HOW FAR DOES A QUASIPARTICLE PULL THE RESONANCE?
Margin comments on a kinetic-inductance detector

The line under comment:

δf/f = −α S n/(4N₀Δ), S = 1 + √(2Δ/(πkT)) e^(−z) I₀(z), z = hf/(2kT)

Here δf is counted from the state without quasiparticles, n is their density, N₀ the normal-state density of states for one spin, Δ the gap at n = 0, and α the kinetic share of the total inductance. I₀ and I₁ are modified Bessel functions.

Premises: a dirty superconducting film, thin enough for uniform current through its thickness; hf and kT well below Δ; low occupation; uniform n throughout the volume V that holds all the kinetic inductance.

THE QUESTION

A model coplanar resonator on silicon works at 4 GHz and 150 mK with n = 10¹⁴ cm⁻³. Its assumed parameters are Δ = 0.2 meV, N₀ = 2 × 10²² eV⁻¹ cm⁻³, α = 0.1 and V = 10⁻⁹ cm³. How does the shift respond if, one at a time,

(a) the resonance is moved to 8 GHz;
(b) the film is cooled to 75 mK at fixed n;
(c) the film thickness is halved at a fixed number of quasiparticles;
(d) n is thermal, and the film warms from 150 to 200 mK?

COMMENTS ON THE FORMULA

[1] "n": where does the 4 come from?
Let ξ be the normal-state energy from the Fermi level and x = √(ξ² + Δ²) − Δ the quasiparticle energy above the gap edge. Two spins and two signs of ξ give

n = 4N₀ ∫₀^∞ φ dξ.

Take the occupation φ = A e^(−x/kT), with A ≪ 1. The quasiparticles then share the film temperature, while A is set by their number. Near the edge ξ² ≈ 2Δx, so dξ = √(Δ/(2x)) dx and

n = 2N₀A √(2πΔkT).

[2] "1 +": the gap shrinks.
The gap equation is 1/g = ∫₀^Ω (1 − 2φ) dξ/√(ξ² + Δ'²), with coupling g, cutoff Ω ≫ Δ and Δ' the gap at density n. Subtracting the case φ = 0 gives

ln(Δ/Δ') = 2 ∫₀^∞ φ dξ/√(ξ² + Δ'²) ≈ (2/Δ) ∫₀^∞ φ dξ = n/(2N₀Δ).

To first order, δΔ/Δ = −n/(2N₀Δ).

[3] "e^(−z) I₀(z)": occupied states block the response.
Write the conductivity as σ₁ − iσ₂, for time dependence e^(+iωt), and let σₙ be its normal-state value. For hf and kT well below Δ, the Mattis–Bardeen integral for σ₂ becomes

σ₂/σₙ = (Δ'/hf) ∫₀^hf [1 − 2φ(x)] dx/√(x(hf − x)).

Set x = ½hf(1 − cos θ). The root cancels against dx, leaving θ from 0 to π, and

σ₂/σₙ = (πΔ'/hf) [1 − 2e^(−z) I₀(z) A].

By [1], A = [n/(4N₀Δ)] √(2Δ/(πkT)). Adding the gap term from [2] gives

δσ₂/σ₂ = −S n/(2N₀Δ).

[4] "4N₀Δ": the last factor of two.
The sheet kinetic inductance is L = 1/(2πf σ₂ d) for thickness d. The loss part σ₁ is itself proportional to A, so it enters L in second order. At n = 0 the product fσ₂ does not depend on f, so the shift of f does not feed back in first order. Since f varies as (total inductance)^(−1/2),

δf/f = −(α/2) δL/L = (α/2) δσ₂/σ₂ = −α S n/(4N₀Δ).

[5] "Per quasiparticle."
One quasiparticle adds 1/V to n. It therefore moves the resonance by −α S f/(4N₀ΔV).

[6] The starting point.
Here z = 0.640 and S = 2.83. The fractional shift is −1.77 × 10⁻⁶, or −7.07 kHz; one quasiparticle contributes −0.0707 Hz.

COMMENTS ON THE CHANGES

Change (a): higher frequency.
The capacitance is reduced, with film, α and n unchanged.

Reasoning. e^(−z) I₀(z) is the average of e^(−z(1 − cos θ)) over θ, so it falls as z grows. The fractional shift must shrink. In hertz there is an extra factor f. Doubling z leaves e^(−z) I₀(z) unchanged in the small-z limit and divides it by √2 in the large-z limit, where it becomes (2πz)^(−1/2). Both limits predict that the doubled f wins: the shift in hertz grows.

Calculation. S becomes 2.27. The fractional shift is multiplied by 0.802, the shift in hertz by 1.60. Each quasiparticle now contributes −0.113 Hz.

Change (b): colder film, same n.
Reasoning. The visible factor T^(−1/2) tempts one to predict that S − 1 rises by √2 when T is halved. But z doubles too. At fixed f, S − 1 is proportional to √z e^(−z) I₀(z), which rises as √z for small z and levels off for large z. Its slope vanishes where

1/(2z) − 1 + I₁(z)/I₀(z) = 0,

at z = 0.790, or T = 122 mK. This maximum lies between the two temperatures, so cooling first raises S and then lowers it. On a logarithmic temperature scale the cold end is further from the maximum, which suggests a net fall.

Calculation. S becomes 2.79, and the size of the shift changes by −1.24 percent. The fall is confirmed. For z → ∞, with A still small, S tends to 1 + (1/π)√(2Δ/(hf)) = 2.57, which no longer contains T.

Why does halving the temperature at fixed n change the shift so little? The plot shows S against T for f = 4 GHz and Δ = 0.2 meV, with points at 150 mK and 75 mK. The two points lie on opposite sides of the maximum at nearly the same height, and on further cooling the curve falls towards the cold limit.

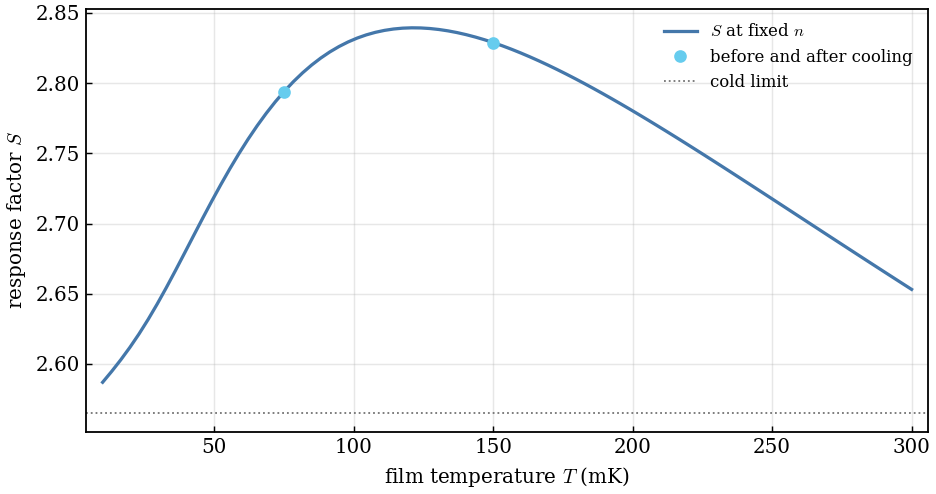

Change (c): half the thickness.
Hold Δ, N₀, σₙ, the geometric inductance and the number of quasiparticles fixed, and adjust the capacitance to keep f.

Reasoning. Half the volume doubles n. By [4], half the thickness also doubles the kinetic inductance. The total inductance grows as well, so α less than doubles. The shift should therefore more than double and less than quadruple.

Calculation. The new fraction is α' = 2α/(1 + α) = 0.182. The shift is multiplied by 2α'/α = 4/(1 + α) = 3.64, and each quasiparticle contributes −0.257 Hz.

Change (d): thermal quasiparticles.
Now A = e^(−Δ/kT), so n is no longer free.

Reasoning. Insert this A into [1] to [3]:

−δσ₂/σ₂ = e^(−Δ/kT) [√(2πkT/Δ) + 2e^(−z) I₀(z)].

Both terms in the bracket grow with T. The shift must therefore grow by more than the exponential factor alone, which is 47.9.

Calculation. The thermal density rises from 9.72 × 10¹¹ to 5.37 × 10¹³ cm⁻³. The shift goes from −0.0687 to −3.73 kHz, a factor of 54.3. S itself falls from 2.83 to 2.78: each quasiparticle pulls less, but there are more of them.

The answer in one view.

Change | Effect on the size of the shift in hertz
(a) frequency doubled | × 1.60
(b) temperature halved, n fixed | × 0.988
(c) thickness halved, number fixed | × 3.64
(d) warming, n thermal | × 54.3

The shift stays negative in every case, because α, S, n, N₀ and Δ are all positive. Comparing (b) with (d) shows why a temperature change needs a statement about n: at fixed n temperature acts through S, while in equilibrium it also sets n.